The field-free substrate in the threshold theorem

Student: The theorem says V_T = V_FB − q ∫₀ᵃ N(x) (x/ε_s + 1/C_ox) dx. My channel has Si donors and an Fe tail from below. I put the net profile into N(x), take its dose and first moment, and I am done. What is left to discuss?

Lecturer: The words "field-free substrate". Let us find where they enter. Measure x downwards from the oxide interface, with the channel bottom at x = a. Count the field E positive when it points down, and set the potential φ of the neutral channel, tied to the source, to zero. The drain bias is small. Depletion edges are sharp, and depleted regions hold no mobile charge. V_FB is the gate voltage at which the field at x = 0 vanishes while the channel is neutral there.

Student: And threshold is the gate voltage at which the last neutral layer disappears.

Lecturer: Yes. The theorem puts that layer at x = a, which gives two boundary values: E(a) = 0 and φ(a) = 0. Gauss's law then gives

E(x) = −(q/ε_s) ∫ₓᵃ N(x′) dx′.

Integrate from 0 to a and exchange the order of integration:

φ(0) = −(q/ε_s) ∫₀ᵃ x N(x) dx.

The oxide adds ε_s E(0)/C_ox = −(q/C_ox) ∫₀ᵃ N dx. The sum of the two is V_T − V_FB, which is the theorem.

Student: But the substrate is insulating. Where would a field come from?

Lecturer: Insulating means that no current flows. A field needs charge, and bound charge will do. Take Fe as an acceptor that can hold one electron. Below the channel, Fe atoms fill with electrons down to a depth w, and beneath that the substrate is neutral. This negative layer draws field lines from the donors above it.

Student: I have already subtracted the Fe.

Lecturer: You subtracted the Fe above x = a. The filled Fe below x = a is not in your integral. Its charge per area has magnitude D_b = q N_F w, where N_F is the Fe density in the substrate. By Gauss's law E(a) = D_b/ε_s, which is not zero.

Student: Then I add a constant field D_b/ε_s to E(x). The surface potential rises by D_b a/ε_s, the oxide drop by D_b/C_ox, and that is the correction.

Lecturer: Nearly. The second boundary value changes as well. With E(a) > 0 the potential has its maximum inside the channel, at x = a − s, and the last neutral layer sits there. So φ is zero at that point, and φ(a) = −ψ, where ψ is the drop across the bottom slice of thickness s. The shift of the threshold is therefore

ΔV_T = D_b (a/ε_s + 1/C_ox) − ψ.

Student: You have traded one unknown for two.

Lecturer: One junction condition fixes both. Let V_b be the total drop from the neutral channel to the neutral substrate, with the substrate at zero bias against the source. Let P(s) be the net donors per area in the bottom slice, and M(s) their first moment measured upwards from x = a. Then

D_b = q P(s),  ψ = q M(s)/ε_s,
V_b = ψ + D_b²/(2 ε_s q N_F).

The last term is the drop across the filled Fe layer. The gate voltage does not appear, so the back edge stays put while the gate drives the front edge down to meet it.

Student: Can I have the first correction in closed form?

Lecturer: Let V_b be small, so that s is small too. If the net density at the bottom, N_a = N(a), is positive, the slice is nearly uniform: P ≈ N_a s and M ≈ N_a s²/2. Hence ψ ≈ D_b²/(2 ε_s q N_a), and the junction condition gives

D_b ≈ √(2 ε_s q V_b N*),  N* = N_a N_F/(N_a + N_F).

Since ψ is at most V_b, it is of higher order than D_b, which goes as √V_b. The first correction is

ΔV₁ = (a/ε_s + 1/C_ox) √(2 ε_s q V_b N*).

Student: Now the size, for my channel.

Lecturer: For a model of it, with every parameter assumed. The Si donors have a uniform density N_Si = 4 × 10¹⁷ cm⁻³ and are all ionised. The Fe density is N_F = 2 × 10¹⁷ cm⁻³ in the substrate and falls upwards into the channel as exp(−(a − x)/λ), with λ = 30 nm. Each Fe atom in the channel holds one electron, and this charge stays fixed during the gate sweep. The channel is a = 150 nm thick with relative permittivity 10. The oxide is 20 nm thick with relative permittivity 9. Finally, V_FB = 1 V and V_b = 0.8 V.

With u = s/λ the integrals are

P = λ [N_Si u − N_F (1 − e⁻ᵘ)],
M = λ² [N_Si u²/2 − N_F (1 − (1 + u) e⁻ᵘ)].

At s = a they also give the theorem's ingredients: the dose is P(a), and the first moment from the oxide interface is a P(a) − M(a).

Student: So the theorem gives what?

Lecturer: A dose of 5.40 × 10¹² cm⁻² and V_T = −8.01 V. For the correction, N_a = N_Si − N_F = 2.00 × 10¹⁷ cm⁻³, and the closed form gives ΔV₁ = 2.93 V.

Student: You assumed a thin, uniform slice, and the Fe tail is steep just there. Why should I trust that number?

Lecturer: Solve the junction condition without that step. The root is s = 35.4 nm, with D_b/q = 1.00 × 10¹² cm⁻² and ψ = 0.347 V. The full shift is ΔV_T = 2.77 V, so the closed form is too large by 5.7 %. The threshold moves from −8.01 V to −5.24 V. The shift is 35 % of the magnitude of the theorem's value.

Student: That cannot be right. The junction drops 0.8 V, and the threshold moves by more than that?

Lecturer: It does, because the gate does not have to supply V_b. The Fe layer balances D_b of donor charge at the bottom of the channel, and the gate no longer has to deplete those donors. They are the ones farthest from the gate, where each unit of charge per area costs nearly a/ε_s + 1/C_ox in gate voltage. Removing that cost makes V_T less negative.

The plot below shows the full shift ΔV_T and the closed form ΔV₁ against V_b, with the doping profile, thicknesses and permittivities of the model held fixed. Both lie above the line where the shift would equal V_b, over the whole range and not only at the model's 0.8 V. The two nearly coincide at small V_b, and the closed form runs increasingly too high as V_b grows.

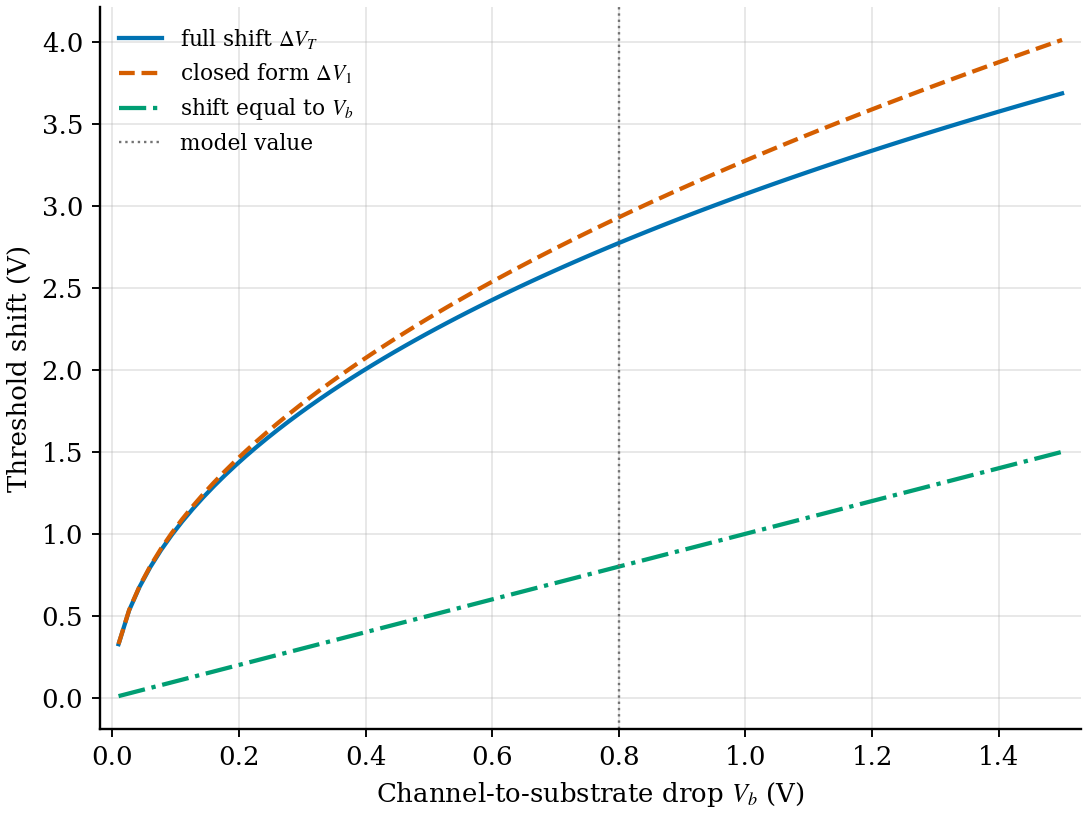

Student: Then I can rescue the theorem. I extend the integral to a + w, with N = −N_F below the channel. The field does vanish there.

Lecturer: Good, and it works if you also use the potential at that depth, which is −V_b:

V_T = V_FB − V_b − q ∫₀^(a+w) N(x) (x/ε_s + 1/C_ox) dx.

This gives the same −5.24 V. But w = D_b/(q N_F) is 50.1 nm here, and it comes from the junction condition, which contains the profile near the bottom.

Student: So the dose and first moment of the channel no longer settle the threshold?

Lecturer: They do not. Change N_a and compensate higher up, so that dose and first moment stay the same. The theorem's value does not move, but ΔV₁ does, because N* contains N_a. With a field-free substrate two numbers describe the channel. With filled Fe below it, you also need the profile where the channel meets the substrate.